# Laminar heat transfer from a chip behind an unheated starting length

**Student:** A chip's heat spreader sits at the downstream end of a board. Why can't I measure distance from the spreader's front edge and forget the board?

**Lecturer:** Because the board slows the air before the spreader heats it. The velocity layer and the thermal layer start at different places, and we need the thickness of each. Let $x$ run downstream from the board's leading edge and $y$ along its normal, with velocity components $u$ and $v$. The premises are these:

- The flow is steady, laminar, two-dimensional and incompressible, with a uniform free stream of speed $U$ and temperature $T_\infty$ and no pressure gradient.
- The kinematic viscosity $\nu$, conductivity $k$ and thermal diffusivity $\alpha$ of the gas are constant. Buoyancy, viscous heating and radiation are left out.
- The board is flat, with $u=v=0$ at $y=0$. It is insulated for $x<s$. A flush spreader occupies $s<x<L$ and has the uniform temperature $T_\infty+\Delta T$.
- The boundary-layer equations apply, so diffusion along $x$ is left out.

With $\theta=(T-T_\infty)/\Delta T$, conservation of mass, momentum and energy reads

$$\frac{\partial u}{\partial x}+\frac{\partial v}{\partial y}=0, \tag{1}$$

$$u\frac{\partial u}{\partial x}+v\frac{\partial u}{\partial y}=\nu\frac{\partial^2u}{\partial y^2}, \tag{2}$$

$$u\frac{\partial\theta}{\partial x}+v\frac{\partial\theta}{\partial y}=\alpha\frac{\partial^2\theta}{\partial y^2}. \tag{3}$$

The heat flux $q$ counts as positive from wall to gas. We define $h=q/\Delta T$, $\mathrm{Nu}_x=hx/k$, $\mathrm{Re}_x=Ux/\nu$ and $\mathrm{Pr}=\nu/\alpha$.

**Student:** Won't the gas be warm before it reaches the spreader?

**Lecturer:** Equation (3) has no term that carries heat upstream. For $x<s$, $\theta=0$ satisfies the equation, the inflow condition and the insulated wall. The thermal thickness $\delta_t$ therefore starts from zero at $x=s$, while the velocity thickness $\delta$ starts from zero at $x=0$.

## The integral balances

**Student:** But we don't know $v$, and it appears in all three equations.

**Lecturer:** Integration removes it. Multiply (1) by $u-U$ and add it to (2):

$$\frac{\partial}{\partial x}\big[u(u-U)\big]+\frac{\partial}{\partial y}\big[v(u-U)\big]=\nu\frac{\partial^2u}{\partial y^2}.$$

Integrate from the wall to $y=\delta$, where we require $u=U$ and $\partial u/\partial y=0$. The second term gives nothing, since $v=0$ at one end and $u=U$ at the other. By Leibniz's rule the $x$ derivative moves outside the integral, because the integrand vanishes at the moving limit. Thus

$$\frac{d}{dx}\int_0^{\delta}u(U-u)\,dy=\nu\left.\frac{\partial u}{\partial y}\right|_{0}. \tag{4}$$

Likewise, multiply (1) by $\theta$, add it to (3), and require $\theta=\partial\theta/\partial y=0$ at $y=\delta_t$:

$$\frac{d}{dx}\int_0^{\delta_t}u\,\theta\,dy=-\alpha\left.\frac{\partial\theta}{\partial y}\right|_{0}. \tag{5}$$

**Student:** Two equations can't determine two whole profiles.

**Lecturer:** So we add the premise of the integral method: each profile is a cubic in $y$, required to satisfy (4) or (5) in place of the local equation. Four conditions fix the velocity cubic. Two hold at the outer edge, no slip is the third, and (2) evaluated at the wall gives the fourth, $\partial^2u/\partial y^2=0$. The function $1-\theta$ obeys the corresponding four conditions, the last coming from (3). Hence

$$\frac uU=f\!\left(\frac y\delta\right),\qquad \theta=1-f\!\left(\frac y{\delta_t}\right),\qquad f(\eta)=\frac32\eta-\frac12\eta^3 .$$

Since $\int_0^1f(1-f)\,d\eta=39/280$ and the wall slope of $f$ is $3/2$, equation (4) becomes $\frac{39}{280}U^2\delta'=3\nu U/(2\delta)$, where a prime means $d/dx$. With $\delta(0)=0$,

$$\delta\delta'=\frac{140\,\nu}{13\,U},\qquad \delta=\sqrt{\frac{280}{13}}\;\frac{x}{\mathrm{Re}_x^{1/2}}. \tag{6}$$

## The thermal layer

**Student:** In (5) you need $u$ out to $\delta_t$, but its cubic ends at $\delta$.

**Lecturer:** That imposes a condition: the ratio $\zeta=\delta_t/\delta$ must not exceed 1. With $\xi=y/\delta_t$, the moments we need are $\int_0^1\xi\,[1-f(\xi)]\,d\xi=1/10$ and $\int_0^1\xi^3[1-f(\xi)]\,d\xi=3/140$. Then

$$\int_0^{\delta_t}u\,\theta\,dy=U\delta\zeta\left(\frac{3\zeta}{2}\cdot\frac1{10}-\frac{\zeta^3}{2}\cdot\frac3{140}\right)=\frac3{20}U\delta\left(\zeta^2-\frac{\zeta^4}{14}\right).$$

The right side of (5) is $3\alpha/(2\zeta\delta)$, so

$$\zeta\delta\,\frac{d}{dx}\left[\delta\left(\zeta^2-\frac{\zeta^4}{14}\right)\right]=\frac{10\,\alpha}{U}. \tag{7}$$

Expand the derivative, use $\delta^2=2x\,\delta\delta'$ from (6), and divide by $\delta\delta'$. In terms of $w=\zeta^3$,

$$w\left(1-\frac{\zeta^2}{14}\right)+\frac43\,xw'\left(1-\frac{\zeta^2}{7}\right)=A,\qquad A=\frac{13}{14\,\mathrm{Pr}}. \tag{8}$$

Now drop the $\zeta^4$ term of (7), which replaces both brackets in (8) by 1. Call the solution of this simplified equation $w_0=\zeta_0^3$. The equation is linear, and the integrating factor $\frac34x^{-1/4}$ turns it into

$$\big(x^{3/4}w_0\big)'=\tfrac34A\,x^{-1/4}.$$

Integrating from $s$, where $w_0=0$, gives

$$\zeta_0=\left(\frac{13}{14\,\mathrm{Pr}}\right)^{1/3}\left[1-\left(\frac sx\right)^{3/4}\right]^{1/3}. \tag{9}$$

Fourier's law at the wall gives $h=3k/(2\delta_t)=3k/(2\zeta_0\delta)$. Inserting (6) and (9), we have for $s<x\le L$

$$\boxed{\;\mathrm{Nu}_x=\frac{C\,\mathrm{Re}_x^{1/2}\,\mathrm{Pr}^{1/3}}{\left[1-(s/x)^{3/4}\right]^{1/3}},\qquad C=\frac32\left(\frac{13}{280}\right)^{1/2}\left(\frac{14}{13}\right)^{1/3}\;} \tag{10}$$

The coefficient is $C$ = 0.331.

## Two objections

**Student:** You threw a term away because it was inconvenient. What did that cost?

**Lecturer:** We can bound it. Equation (8) gives $xw'$ as a function of $w$ that is positive at $w=0$. The solution cannot cross a zero of that function, because a constant $w$ solves the equation there. So $w'\ge0$, and neither term on the left of (8) is negative. Both brackets lie between $1-\zeta^2/7$ and 1, which gives

$$A\le w+\tfrac43xw'\le\frac{A}{1-\zeta^2/7}.$$

Because $\zeta$ grows downstream, its value at $x$ serves in the upper bound over the whole interval from $s$ to $x$. The same integrating factor then yields $w_0\le w\le w_0/(1-\zeta^2/7)$. As $h$ is proportional to $w^{-1/3}$, the coefficient $h_{\rm full}$ belonging to (8) and the coefficient $h$ of (10) satisfy

$$\left(1-\frac{\zeta^2}{7}\right)^{1/3}\le\frac{h_{\rm full}}{h}\le1. \tag{11}$$

For $\zeta\le1$, restoring the term lowers $h$ by at most 5.01 %. The bound also gives $w\le\frac76w_0$, so $\zeta$ cannot pass 1 while $w_0\le6/7$. A sufficient condition for $\zeta\le1$ is therefore

$$\mathrm{Pr}\ge\frac{13}{12}\left[1-\left(\frac sx\right)^{3/4}\right]. \tag{12}$$

Equation (10) holds under the opening premises, the cubic profiles and $\zeta\le1$, with the truncation error (11).

**Student:** The temperature cubic is still a guess. Couldn't the dependence on $s/x$ be an artefact of it?

**Lecturer:** We can test that. Dropping the $\zeta^4$ term amounts to replacing the velocity by its wall tangent, $u=\gamma y$ with $\gamma=3U/(2\delta)$. Continuity then gives $v=-\gamma'y^2/2$. For $\delta_t=\zeta_0\delta$, equation (5) reads $(\gamma\delta_t^2/10)'=3\alpha/(2\delta_t)$, or

$$\gamma'\delta_t^3+2\gamma\delta_t^2\delta_t'=15\,\alpha .$$

Extend this velocity field to all $y$ and put $\theta=F(\xi)$ into the local equation (3), leaving the shape $F$ free. The same combination appears:

$$\frac{d^2F}{d\xi^2}=-\frac{\gamma'\delta_t^3+2\gamma\delta_t^2\delta_t'}{2\alpha}\,\xi^2\frac{dF}{d\xi}=-\frac{15}{2}\,\xi^2\frac{dF}{d\xi}.$$

Thus $dF/d\xi$ is proportional to $e^{-5\xi^3/2}$. The conditions $F(0)=1$ and $F(\infty)=0$ fix the wall slope:

$$-\left.\frac{dF}{d\xi}\right|_0=\left[\int_0^\infty e^{-5\xi^3/2}\,d\xi\right]^{-1}=\frac{(5/2)^{1/3}}{\Gamma(4/3)} .$$

This is 1.520, in place of the cubic's $3/2$. For this velocity field, solving the local equation raises the coefficient by 1.3 % and leaves the dependence on $x$, $s$ and $\mathrm{Pr}$ unchanged. The value of $\gamma$ still rests on the velocity cubic.

## The heat removed

**Student:** Your $h$ diverges at $x=s$. Does the spreader lose infinite power?

**Lecturer:** No. Near $s$ the bracket in (10) behaves as $3(x-s)/(4s)$, so $h$ varies as $(x-s)^{-1/3}$, which is integrable. Write (10) as

$$h=Ck\left(\frac U\nu\right)^{1/2}\mathrm{Pr}^{1/3}\,x^{-1/4}\left(x^{3/4}-s^{3/4}\right)^{-1/3}.$$

With $p=x^{3/4}-s^{3/4}$ we have $x^{-1/4}dx=\frac43dp$, and $\frac43\int p^{-1/3}dp=2p^{2/3}$. The mean over the spreader length $\ell=L-s$ is

$$\bar h=\frac{2Ck}{\ell}\,\mathrm{Re}_L^{1/2}\,\mathrm{Pr}^{1/3}\left[1-\left(\frac sL\right)^{3/4}\right]^{2/3}. \tag{13}$$

A strip of width $b$ in this two-dimensional flow gives off $Q=\bar h\,b\ell\,\Delta T$.

## A spreader at the end of a server board

**Student:** Then try a copper spreader in a server. Which property of copper do we need?

**Lecturer:** None, since the model treats the spreader as isothermal. Take air at 3 m/s and a board 200 mm long. The spreader starts at $s$ = 160 mm, reaches the end of the board, is 40 mm wide and is 40 K warmer than the incoming air.

For the air we use a model gas with the assumed values $\nu$ = 16 mm²/s, $k$ = 0.026 W/(m K) and $\mathrm{Pr}$ = 0.7. The results belong to this model, with laminar flow as a premise. At $x=L$ the right side of (12) is 0.167, below our Prandtl number, so $\zeta\le1$ holds over the whole spreader.

| Quantity | Value |
|---|---|
| Reynolds number $\mathrm{Re}_L$ | 37500 |
| Velocity thickness $\delta(L)$, from (6) | 4.79 mm |
| Thickness ratio $\zeta_0(L)$, from (9) | 0.589 |
| Thermal thickness $\delta_t(L)$ | 2.82 mm |
| Nusselt number $\mathrm{Nu}_L$, from (10) | 106 |
| Local coefficient $h(L)$ | 13.8 W/(m² K) |
| Mean coefficient $\bar h$, from (13) | 21.3 W/(m² K) |
| Heat flow $Q$ | 1.36 W |
| Convective resistance $\Delta T/Q$ | 29.4 K/W |

**Student:** The bracket in (10) is less than 1 and stands in the denominator. So the unheated length helps?

**Lecturer:** That depends on the comparison. With $s=0$, equation (9) gives $\zeta_0$ = 1.10 for our gas, so using (10) or (13) there is an extrapolation beyond the condition $\zeta\le1$. Our $h(L)$ is 1.87 times the value extrapolated for a board heated all the way from its leading edge. Your first proposal, to forget the board, is a different comparison. It amounts to setting $s=0$ and $L=\ell$ in (13), and this extrapolation gives 2.12 W. Behind the starting length the spreader meets air that has already been slowed, and it gives off 1.36 W, which is 64 % of that extrapolated value.

Both comparisons can be made point by point: the figure shows $h$ from (10) along the spreader, starting just behind its front edge at $s$ = 160 mm, for our model gas at $U$ = 3 m/s, together with the two extrapolated cases. The spreader's curve falls steeply at first as the thermal layer grows, and it stays between the other two. It lies above the curve for a board heated throughout because the air arrives unheated, and below the curve with the board forgotten because the air arrives slowed.

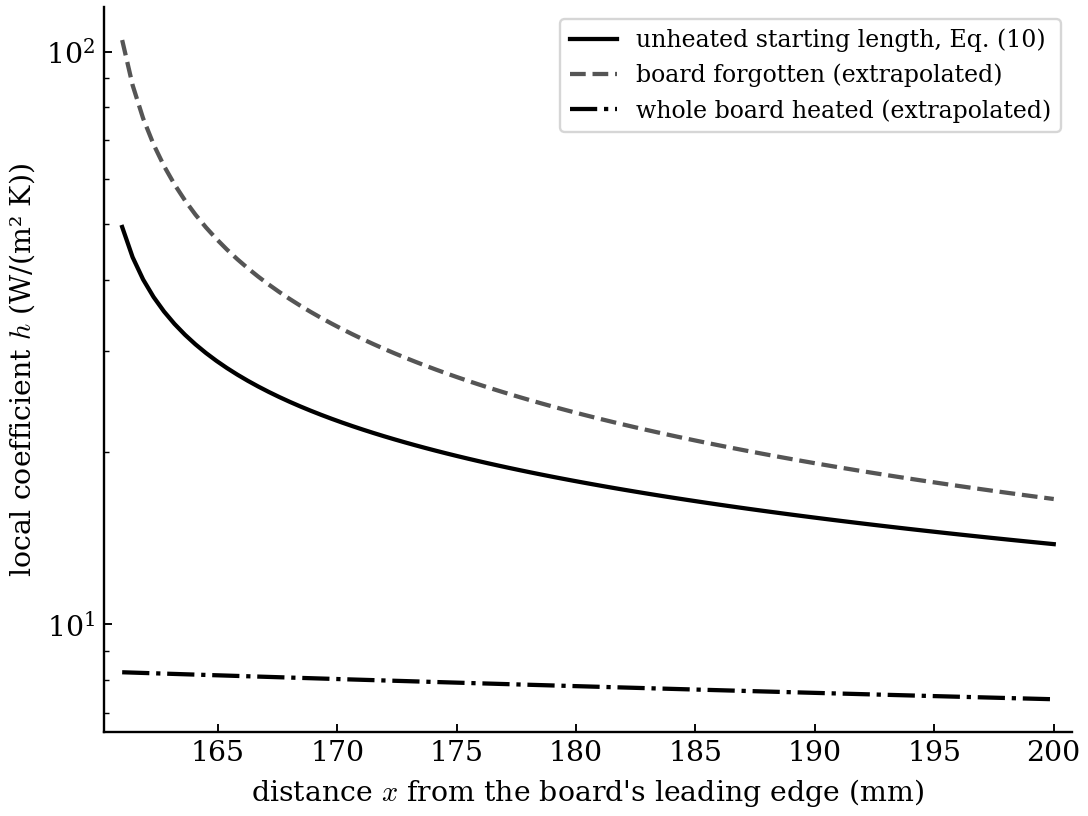

